\section*{How far can the stationary formula for a silylene be trusted?}

\subsection*{The exercise}

A parcel of hydrogen at 1000 K and 1000 Pa carries dilute silane, which produces $\mathrm{SiH_2}$, and dilute dichlorosilane, which produces $\mathrm{SiCl_2}$. Temperature, pressure and hydrogen density stay constant. Both products start at zero density, and each is made at the prescribed rate
\begin{equation}
P(t)=P_0\,e^{-kt}.
\label{source}
\end{equation}
Here $k$ is the net decay constant of the source, so any precursor re-formed in the gas is already contained in $P(t)$. For both sources the model takes an assumed $P_0$ of 10¹⁴ cm$^{-3}$\,s$^{-1}$ and an assumed $k$ of 10 s$^{-1}$.

Each product is lost by reaction with hydrogen alone. The bimolecular rate constants are assumed to be $b_{\mathrm H}$ = 10⁻¹³ cm$^3$\,s$^{-1}$ for $\mathrm{SiH_2}$ and $b_{\mathrm C}$ = 4 × 10⁻¹⁶ cm$^3$\,s$^{-1}$ for $\mathrm{SiCl_2}$. All results below therefore belong to this model.

Since the precursors are dilute, hydrogen is taken to supply the whole pressure. The ideal-gas law then gives the loss rates per molecule:
\begin{equation}
\kappa_{\mathrm H}=b_{\mathrm H}\frac{p}{k_{\mathrm B}T},\qquad
\kappa_{\mathrm C}=b_{\mathrm C}\frac{p}{k_{\mathrm B}T}.
\label{loss}
\end{equation}

\textbf{Question.} What is the density of $\mathrm{SiCl_2}$ at $t$ = 0.1 s, and what error does the stationary formula make?

\subsection*{An attempt that is wrong}

\textbf{Warning: this attempt contains a mistake, and its answer is wrong.}

``Both molecules contain divalent silicon, so they are equally short-lived:
\begin{equation}
\kappa_{\mathrm C}=\kappa_{\mathrm H}.
\label{slip}
\end{equation}
The lifetime is $1/\kappa_{\mathrm H}$ = 0.138 ms, much shorter than $1/k$ = 100 ms. I set production equal to loss:
\begin{equation}
s_{\mathrm{wrong}}(t)=\frac{P_0e^{-kt}}{\kappa_{\mathrm H}}.
\label{wrong}
\end{equation}
The density of $\mathrm{SiCl_2}$ is 5.08 × 10⁹ cm$^{-3}$. The stationary formula is low by the fraction $k/\kappa_{\mathrm H}$, which is 0.138\%.''

\subsection*{The symptom}

\textbf{Stop and predict.} Every $\mathrm{SiCl_2}$ molecule made so far is either still present or already lost. Does the wrong answer account for all of them?

The number made per volume up to time $t$ is
\begin{equation}
M(t)=\int_0^t P_0e^{-kt'}\,dt'=\frac{P_0}{k}\left(1-e^{-kt}\right).
\label{made}
\end{equation}
The number accounted for is the density present plus the integral of the loss, with the rate $\kappa_{\mathrm C}$ that belongs to $\mathrm{SiCl_2}$. Inserting the wrong density gives the fraction
\begin{equation}
f=\frac{1}{M(t)}\left[s_{\mathrm{wrong}}(t)+\kappa_{\mathrm C}\int_0^t s_{\mathrm{wrong}}(t')\,dt'\right]
=\frac{k}{\kappa_{\mathrm H}(e^{kt}-1)}+\frac{\kappa_{\mathrm C}}{\kappa_{\mathrm H}}.
\label{fraction}
\end{equation}
A correct density gives $f=1$. Here $f$ is 0.480\%, so most of the $\mathrm{SiCl_2}$ has vanished from the books.

\subsection*{The faulty line}

The fault is equation (\ref{slip}). It replaces the loss rate of $\mathrm{SiCl_2}$ by that of another molecule. Equation (\ref{loss}) gives $\kappa_{\mathrm H}$ = 7240 s$^{-1}$ but $\kappa_{\mathrm C}$ = 29.0 s$^{-1}$. The lifetime of $\mathrm{SiCl_2}$ is thus 34.5 ms, and its density has to be found from the rate equation.

\subsection*{The mended derivation}

Let $s$ be the density of either product and $\kappa$ its own constant loss rate, with $\kappa>k$. Then
\begin{equation}
\frac{ds}{dt}=P_0e^{-kt}-\kappa s,\qquad s(0)=0.
\label{ode}
\end{equation}

\textbf{Stop and predict.} Which factor turns the terms in $s$ into a single derivative?

The factor is $e^{\kappa t}$:
\begin{equation}
\frac{d}{dt}\left(s\,e^{\kappa t}\right)=P_0e^{(\kappa-k)t}.
\end{equation}
Integration from $0$ to $t$ and multiplication by $e^{-\kappa t}$ give
\begin{equation}
s(t)=\frac{P_0}{\kappa-k}\left(e^{-kt}-e^{-\kappa t}\right).
\label{solution}
\end{equation}
The stationary value is $s_{\mathrm{st}}(t)=P(t)/\kappa$. Dividing by it yields
\begin{equation}
r(t)=\frac{s(t)}{s_{\mathrm{st}}(t)}=\frac{\kappa}{\kappa-k}\left[1-e^{-(\kappa-k)t}\right].
\label{ratio}
\end{equation}

\textbf{Stop and predict.} Once the exponential has died away, is the stationary value too high or too low?

The ratio tends to $\kappa/(\kappa-k)$, which exceeds 1, so the stationary value is too low. Define its deficit as a fraction of the true density:
\begin{equation}
\delta(t)=\frac{s(t)-s_{\mathrm{st}}(t)}{s(t)}=1-\frac{1}{r(t)}
\;\longrightarrow\;\frac{k}{\kappa}
\qquad\mathrm{for}\quad(\kappa-k)t\to\infty.
\label{deficit}
\end{equation}
The true density lags behind a falling source: it still contains molecules made when the source was stronger.

\textbf{Stop and predict.} What sign does the error have at the start?

Since $r(0)=0$ and $r$ rises steadily, the stationary value is at first too high. The error changes sign where $r=1$:
\begin{equation}
t_\times=\frac{\ln(\kappa/k)}{\kappa-k}.
\label{crossing}
\end{equation}
At that moment $P=\kappa s$, so equation (\ref{ode}) gives $ds/dt=0$ and the density is at its maximum. For $\mathrm{SiCl_2}$ this happens at 56.1 ms.

The true density of $\mathrm{SiCl_2}$ from equation (\ref{solution}) is compared with its stationary value $P(t)/\kappa_{\mathrm C}$ as a function of time, at 1000 K and 1000 Pa, with $P_0$, $k$ and $b_{\mathrm C}$ held at their assumed values. The stationary value falls from the start, while the true density rises from zero, meets it at the maximum and stays above it afterwards.

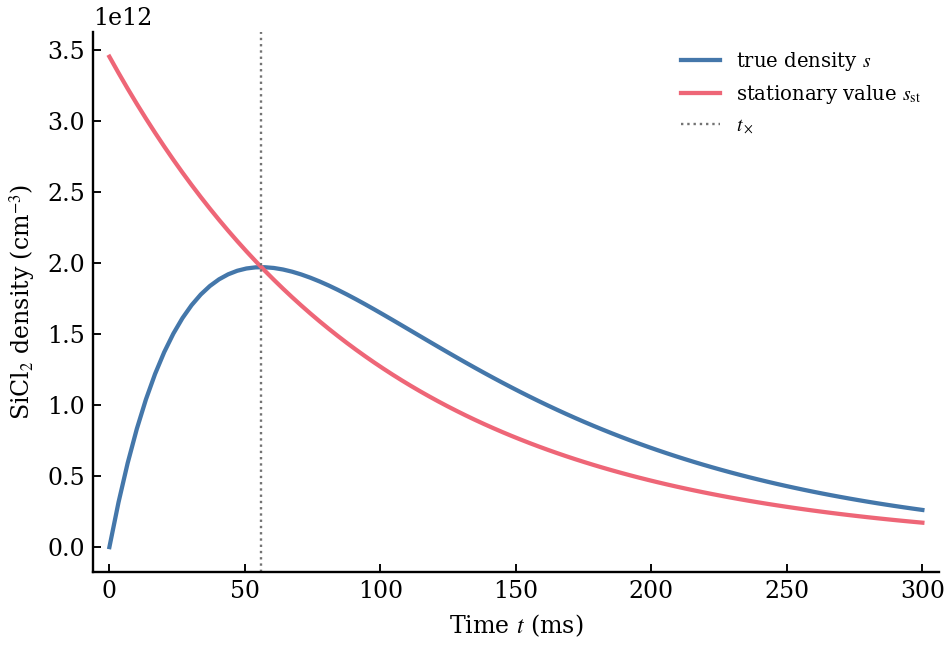

\subsection*{The size of the error at 1000 K}

Equation (\ref{solution}) with $\kappa=\kappa_{\mathrm C}$ gives the correct $\mathrm{SiCl_2}$ density at 0.1 s: 1.65 × 10¹² cm$^{-3}$. The wrong answer is too small by the factor
\begin{equation}
\frac{s_{\mathrm C}(t)}{s_{\mathrm{wrong}}(t)}=\frac{\kappa_{\mathrm H}}{\kappa_{\mathrm C}}\,r_{\mathrm C}(t),
\label{factor}
\end{equation}
which is 325. Of this, the exchanged loss rate contributes a factor of 250, and the departure from the stationary state contributes 1.30.

The table separates the error of the stationary formula from the slip: each molecule now has its own loss rate. A negative deficit means that the stationary value is too high.

\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (s) & $\delta$ for $\mathrm{SiH_2}$ (\%) & $r$ for $\mathrm{SiCl_2}$ & $\delta$ for $\mathrm{SiCl_2}$ (\%)\\
\hline
0.02 & 0.138 & 0.482 & −107\\
0.1 & 0.138 & 1.30 & 23.0\\
0.5 & 0.138 & 1.53 & 34.5\\
\hline
\end{tabular}
\end{center}

For $\mathrm{SiH_2}$ the deficit has reached its late value $k/\kappa_{\mathrm H}$, or 0.138\%, by the first row. For $\mathrm{SiCl_2}$ the late value is $k/\kappa_{\mathrm C}$, or 34.5\%. The small error claimed in the attempt thus belongs to $\mathrm{SiH_2}$.

\textbf{Last prediction.} Double the hydrogen pressure at the same temperature, with $k$ and $b_{\mathrm C}$ unchanged. What happens to the late deficit of $\mathrm{SiCl_2}$?

Equation (\ref{loss}) doubles $\kappa_{\mathrm C}$, so equation (\ref{deficit}) halves the late deficit, to 17.3\%.